# Additivity and the connected-cluster expansion of the Schrieffer–Wolff Hamiltonian

The Schrieffer–Wolff transformation replaces a Hamiltonian by an operator on a smaller model space with the same low-lying eigenvalues. We show that this operator is additive for independent subsystems, and deduce that it is a sum of contributions from connected clusters of bonds.

## Premises

1. The system has finitely many sites $i$, each with a finite-dimensional state space. The unperturbed Hamiltonian is $H_0=\sum_i h_i$. The operator $h_i$ acts on site $i$, has lowest eigenvalue $0$ with projector $p_i$, and has no other eigenvalue below $\Delta>0$. The *model space* is the range of $P_0=\bigotimes_i p_i$.
2. The Hamiltonian is $H=H_0+V$ with $V=\sum_b\lambda_bV_b$. A bond $b$ is a pair of sites, $V_b$ is a Hermitian operator on that pair, and $\lambda_b$ is real. For fermions, every term of $h_i$ and $V_b$ contains an even number of fermion operators. When the modes of one group of sites are ordered before those of another, such terms act on their own factor of the Fock space without additional signs.
3. The couplings satisfy $v\equiv\sum_b|\lambda_b|\,\|V_b\|<\Delta/2$, where $\|\cdot\|$ is the operator norm.

By Weyl's inequality, $V$ shifts each ordered eigenvalue by at most $v$. The spectrum of $H$ therefore consists of a low group in $[-v,v]$ and a high group at or above $\Delta-v>v$. The projector $P$ on the low group has the same rank as $P_0$. We write $Q=1-P$ and $Q_0=1-P_0$.

## The direct rotation

Define

$$G=PP_0+QQ_0,\qquad C=G^\dagger G=P_0PP_0+Q_0QQ_0 .$$

Then $GP_0=PG$, and $C$ commutes with $P_0$. To see that $C$ is positive definite, note that $\langle x|C|x\rangle=\|PP_0x\|^2+\|QQ_0x\|^2$. A unit vector in the model space has mean energy at most $v$, whereas one annihilated by $P$ has mean energy at least $\Delta-v$. A unit vector in the range of $Q_0$ has mean energy at least $\Delta-v$, whereas one annihilated by $Q$ has mean energy at most $v$. Hence both norms vanish only if $P_0x=Q_0x=0$.

The *direct rotation*

$$R=GC^{-1/2}$$

is therefore unitary and satisfies $RP_0=PR$. In terms of the product of reflections $w=(2P-1)(2P_0-1)$, which is unitary, we have $G=(1+w)/2$ and $G^2=wC$, so that $R^2=w$.

Since $H$ commutes with $P$, the operator $R^\dagger HR$ commutes with $P_0$. Its block on the model space is the Schrieffer–Wolff Hamiltonian:

$$H_{\rm eff}=\Omega^\dagger H\Omega,\qquad \Omega=RP_0=PP_0S^{-1/2},\qquad S=P_0PP_0 .\tag{1}$$

Here $S$ and its powers are operators on the model space, where $S$ coincides with $C$. The map $\Omega$ is an isometry from the model space onto the range of $P$, so the eigenvalues of $H_{\rm eff}$ are the low eigenvalues of $H$.

## Additivity

Let the sites fall into two groups $A$ and $B$ with no coupling between them:

$$H=H_A\otimes1+1\otimes H_B,\qquad P_0=P_{0A}\otimes P_{0B},\qquad v=v_A+v_B .$$

Each group satisfies the premises, and products of eigenvectors of $H_A$ and $H_B$ form an eigenbasis of $H$. A product of two low states has energy at most $v_A+v_B<\Delta/2$. A product containing a high state has energy at least $\Delta-v_A-v_B>\Delta/2$. Consequently

$$P=P_A\otimes P_B,\qquad S=S_A\otimes S_B .$$

The operator $S_A^{-1/2}\otimes S_B^{-1/2}$ is positive and its square is $S^{-1}$. A positive square root is unique, so this operator is $S^{-1/2}$, and Eq. (1) gives

$$\Omega=\Omega_A\otimes\Omega_B .\tag{2}$$

Inserting Eq. (2) into $\Omega^\dagger H\Omega$ and using $\Omega_A^\dagger\Omega_A=1$ and $\Omega_B^\dagger\Omega_B=1$ on the two model spaces, we obtain

$$\boxed{H_{\rm eff}=H_{{\rm eff},A}\otimes1+1\otimes H_{{\rm eff},B}}\tag{3}$$

The factorisation (2) concerns $RP_0$ and does not extend to $R$. Take two two-level systems with one-dimensional model spaces, whose direct rotations turn through different angles $\theta_A,\theta_B\in(0,\pi/2)$. The eigenvalues $e^{i(\pm\theta_A\pm\theta_B)}$ of $R_A\otimes R_B$ all differ from $1$. But $P$ and $P_0$ have rank one in a four-dimensional space, and $G=C=1$ on the vectors orthogonal to both ranges. Thus $R$ has the eigenvalue $1$ and differs from $R_A\otimes R_B$.

## Cluster weights

A *cluster* $c$ is a set of $|c|$ bonds. It is *connected* if it cannot be split into two non-empty sets that share no site. Let $H_{\rm eff}(c)$ be the operator (1) with all couplings outside $c$ set to zero, a change that preserves premise 3. The sites untouched by $c$ then form a subsystem with vanishing effective Hamiltonian. By Eq. (3), $H_{\rm eff}(c)$ can be calculated on the sites of $c$ and extended by the identity on the others.

Define weights recursively, starting from $W(\varnothing)=H_{\rm eff}(\varnothing)=0$, by

$$H_{\rm eff}(c)=\sum_{c'\subseteq c}W(c') .\tag{4}$$

This fixes each $W(c)$ uniquely in terms of smaller clusters.

**Disconnected clusters have zero weight.** Let $c=c_1\cup c_2$, with non-empty parts that share no site, and suppose the statement holds for all smaller clusters. A proper subset of $c$ that meets both parts is disconnected and has zero weight. For two bonds there is no such subset, which starts the induction. Every other proper subset lies in $c_1$ or in $c_2$, so Eq. (4) gives

$$W(c)=H_{\rm eff}(c)-H_{\rm eff}(c_1)-H_{\rm eff}(c_2).$$

This vanishes by Eq. (3). Applying Eq. (4) to the set of all bonds, and to each connected cluster, now yields

$$\boxed{H_{\rm eff}=\sum_{c\ {\rm connected}}W(c),\qquad W(c)=H_{\rm eff}(c)-\sum_{\substack{c'\subsetneq c\\ c'\ {\rm connected}}}W(c')}\tag{5}$$

**A weight starts at order $|c|$ or higher.** The circle $|z|=\Delta/2$ encloses the low eigenvalues and no others. On it $\|(z-H_0)^{-1}\|\le2/\Delta$, so premise 3 makes the Neumann series in

$$P=\frac1{2\pi i}\oint\frac{dz}{z-H}=\frac1{2\pi i}\oint dz\,\frac1{z-H_0}\sum_{n=0}^\infty\left(V\frac1{z-H_0}\right)^n$$

converge absolutely. Since $S=1$ at zero coupling, the binomial series for $S^{-1/2}$ converges for sufficiently small couplings. In that neighbourhood $H_{\rm eff}$ is a convergent power series,

$$H_{\rm eff}=\sum_{\{n_b\}}\Gamma_{\{n_b\}}\prod_b\lambda_b^{\,n_b},$$

with operator coefficients $\Gamma_{\{n_b\}}$. Call the set of bonds with $n_b\ge1$ the *support* of a term. Switching off the couplings outside $c$ keeps the terms whose support lies in $c$ and deletes the rest. The sums of terms with a given support therefore obey Eq. (4), and by uniqueness they are the weights: $W(c)$ is the sum of all terms with support $c$.

Each such term contains every $\lambda_b$ of the cluster at least once and has degree at least $|c|$. Denoting the part of total degree $n$ by a superscript, we find

$$\boxed{H_{\rm eff}^{(n)}=\sum_{\substack{c\ {\rm connected}\\ |c|\le n}}W^{(n)}(c)}\tag{6}$$

Order $n$ thus contains only connected clusters of at most $n$ bonds.

## The Heisenberg Hamiltonian of a linear polyene

Model the $\pi$ system by an open Hubbard chain with $N$ sites and $N$ electrons:

$$H=\frac U2\sum_{k=1}^N(n_k-1)^2-\sum_{k=1}^{N-1}t_k\sum_\sigma\left(a_{k\sigma}^\dagger a_{k+1,\sigma}+a_{k+1,\sigma}^\dagger a_{k\sigma}\right).$$

Here $a_{k\sigma}$ annihilates an electron of spin $\sigma$ on site $k$, $n_k$ counts the electrons there, and $U>0$. For $N$ electrons the first term equals $U\sum_kn_{k\uparrow}n_{k\downarrow}$. The premises hold with $\Delta=U/2$, $\lambda_k=t_k$ and $\|V_k\|=2$, provided $\sum_k|t_k|<U/8$. The model space has one spin $\mathbf s_k$ (in units of $\hbar$) on each site. Because $H$, $P$ and $P_0$ commute with the total spin, $H_{\rm eff}$ is invariant under spin rotations.

The unitary operator $(-1)^{n_{k+1}+\dots+n_N}$ reverses the sign of $t_k$, leaves the rest of $H$ unchanged, and is a constant on the model space. Hence $H_{\rm eff}$ is even in each $t_k$, and

$$W(c)=O(t^{2|c|}),\tag{7}$$

where $t$ is the common scale of the hoppings. The connected clusters of one, two and three bonds are ethylene, allyl and butadiene fragments. Together they determine $H_{\rm eff}$ for a chain of any length up to terms of order $t^8$.

Let $|F\rangle$ be the model state with all spins up, which has zero energy. The sector with one reversed spin is spanned by $|k,l\rangle=a_{l\downarrow}^\dagger a_{k\uparrow}|F\rangle$. Commuting $V$ through the two fermion operators and using $V|F\rangle=0$ gives, in this sector,

$$H=UQ_0+1\otimes\tau-\tau\otimes1,\tag{8}$$

where the non-zero elements of the $N\times N$ matrix $\tau$ are $\tau_{k,k+1}=\tau_{k+1,k}=-t_k$. The model states are $x=\sum_kx_k|k,k\rangle$. All matrices are real, so we take real $x_k$. The singlet projector $\Pi_{kl}=\tfrac14-\mathbf s_k\cdot\mathbf s_l$ then has $\langle x|\Pi_{kl}|x\rangle=\tfrac12(x_k-x_l)^2$. For two or three sites every spin multiplet of the model space has a member in this sector, which therefore fixes the whole effective Hamiltonian.

**Ethylene.** The triplet has zero energy. The singlet couples with matrix element $-2t_1$ to the state $(|1,2\rangle-|2,1\rangle)/\sqrt2$ of energy $U$. The lower root of $E(E-U)=4t_1^2$ gives

$$W_{12}=-J(t_1)\,\Pi_{12},\qquad J(t)=\tfrac12\left(\sqrt{U^2+16t^2}-U\right),\tag{9}$$

where subscripts list the sites of a fragment.

**Allyl.** Put $M=Q_0VP_0$, $T=Q_0VQ_0$ and $Y=PP_0S^{-1}=P_0+X$, with $X=Q_0Y$. The range of $Y$ is invariant under $H$, so $HY=YL$ for some operator $L$ on the model space. The two blocks of this equation are

$$L=M^\dagger X,\qquad M+(U+T)X=XM^\dagger X .$$

Iteration gives $X=-M/U+TM/U^2+(MM^\dagger M-T^2M)/U^3+O(t^4)$. With $d_1=x_1-x_2$ and $d_2=x_2-x_3$, Eq. (8) yields

$$\begin{aligned}
Mx&=-t_1d_1\left(|1,2\rangle-|2,1\rangle\right)-t_2d_2\left(|2,3\rangle-|3,2\rangle\right),\\
TMx&=t_1t_2(d_1-d_2)\left(|1,3\rangle+|3,1\rangle\right),\\
M^\dagger Mx&=2t_1^2d_1\left(|1,1\rangle-|2,2\rangle\right)+2t_2^2d_2\left(|2,2\rangle-|3,3\rangle\right),
\end{aligned}$$

so that $M^\dagger TM=0$. Since $\Omega=YS^{1/2}$ and $Y^\dagger Y=S^{-1}=1+X^\dagger X$, we have $H_{\rm eff}=S^{-1/2}LS^{1/2}$. The leading terms of $X^\dagger X$ and $L$ are both proportional to $M^\dagger M$ and commute. Thus $H_{\rm eff}$ equals $L$ through fourth order:

$$H_{\rm eff}=-\frac{M^\dagger M}{U}+\frac{(M^\dagger M)^2-M^\dagger T^2M}{U^3}+O(t^6).$$

The numerator of the fourth-order term has the quadratic form

$$\|M^\dagger Mx\|^2-\|TMx\|^2=8t_1^4d_1^2+8t_2^4d_2^2-2t_1^2t_2^2(x_1-x_3)^2 .$$

The first two terms belong to the ethylene weights. The last has both bonds as its support, so $W_{123}=-4t_1^2t_2^2\,\Pi_{13}/U^3+O(t^6)$. By Eqs. (5), (7) and (9), a chain of any length has, on all its spin states, the Heisenberg Hamiltonian

$$H_{\rm eff}=-\sum_{k=1}^{N-1}\left(\frac{4t_k^2}{U}-\frac{16t_k^4}{U^3}\right)\Pi_{k,k+1}-\sum_{k=1}^{N-2}\frac{4t_k^2t_{k+1}^2}{U^3}\,\Pi_{k,k+2}+O(t^6).\tag{10}$$

## Numerical illustration: hexatriene from its fragments

Take a model hexatriene with hoppings $t_d,t_s,t_d,t_s,t_d$, in the sector with one reversed spin. The assumed parameters are $U$ = 10 eV, $t_d$ = 2.5 eV for the double bonds and $t_s$ = 2.0 eV for the single bonds.

These values violate premise 3, but they satisfy $U>2(t_d+t_s)$, which suffices to define the weights in this sector. Since $\|\tau\|\le t_d+t_s$, the block $U+T$ is positive definite, while $P_0HP_0=0$. By Cauchy interlacing, $N$ eigenvalues are non-positive and the rest are positive, and we take $P$ to project on the former. A model vector annihilated by $P$ would have positive mean energy, so $S$ is invertible. If a bond is cut, Eq. (8) splits into one block for each piece and blocks of positive energy with $k$ and $l$ in different pieces. Additivity and Eq. (5) therefore persist.

For each fragment we diagonalise Eq. (8), collect the low eigenvalues in a diagonal matrix $E$, and collect the model-space components of their normalised eigenvectors in the columns of $Z$. Then $S=ZZ^\dagger$, and Eq. (1) gives the fragment operator without expansion in $t$:

$$K=S^{-1/2}ZEZ^\dagger S^{-1/2}.$$

It gives zero when the reversed spin lies outside the fragment. The norms of the resulting weights in this sector are:

- ethylene: 2.07 eV for a double bond and 1.40 eV for a single bond;
- allyl: 62.3 meV;
- butadiene: 13.5 meV for the sequence $t_d,t_s,t_d$ and 6.34 meV for $t_s,t_d,t_s$.

Let $H^{[m]}$ be the sum (5) restricted to $|c|\le m$. A connected cluster that lies in $r$ consecutive $m$-bond fragments lies in $r-1$ of the overlaps between neighbouring ones. Adding the fragments and subtracting these overlaps therefore counts each weight once. For $m=3$,

$$H^{[3]}=K_{1234}+K_{2345}+K_{3456}-K_{234}-K_{345}.$$

The model space of the sector contains the septet, at zero energy, and five quintets. The table compares the quintet energies from $H^{[m]}$ with those from direct diagonalisation of Eq. (8) for six sites.

| Quintet | Ethylene, $m=1$ | Up to allyl, $m=2$ | Up to butadiene, $m=3$ | Direct |
|---|---|---|---|---|
| 1 (eV) | -3.2507 | -3.2421 | -3.2536 | -3.2584 |
| 2 (eV) | -2.6525 | -2.6822 | -2.6859 | -2.6855 |
| 3 (eV) | -2.0711 | -2.1397 | -2.1390 | -2.1390 |
| 4 (eV) | -0.8217 | -0.9091 | -0.9188 | -0.9183 |
| 5 (eV) | -0.2235 | -0.2542 | -0.2588 | -0.2593 |
| Largest deviation (meV) | 97 | 16 | 4.8 | – |

The largest deviation decreases with each increase in fragment size. By Eq. (5), the 4.8 meV left after the butadiene fragments are included comes from the three omitted connected clusters: two of four bonds and one of five.

How fast does the error of the truncated sum fall as the repulsion grows? The figure shows the largest deviation of the quintet energies of $H^{[m]}$ from the direct values as a function of $U$, on logarithmic axes, with the hoppings held at $t_d$ = 2.5 eV and $t_s$ = 2.0 eV. Each increase in fragment size lowers the curve and makes it steeper, in line with Eq. (7), by which the omitted weights are of order $t^{2m+2}/U^{2m+1}$ at large $U$.

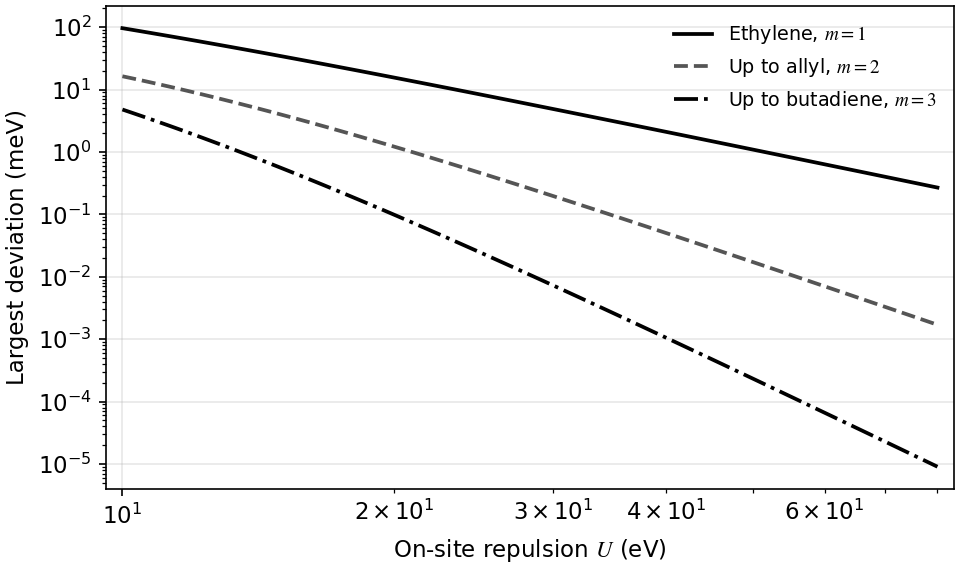

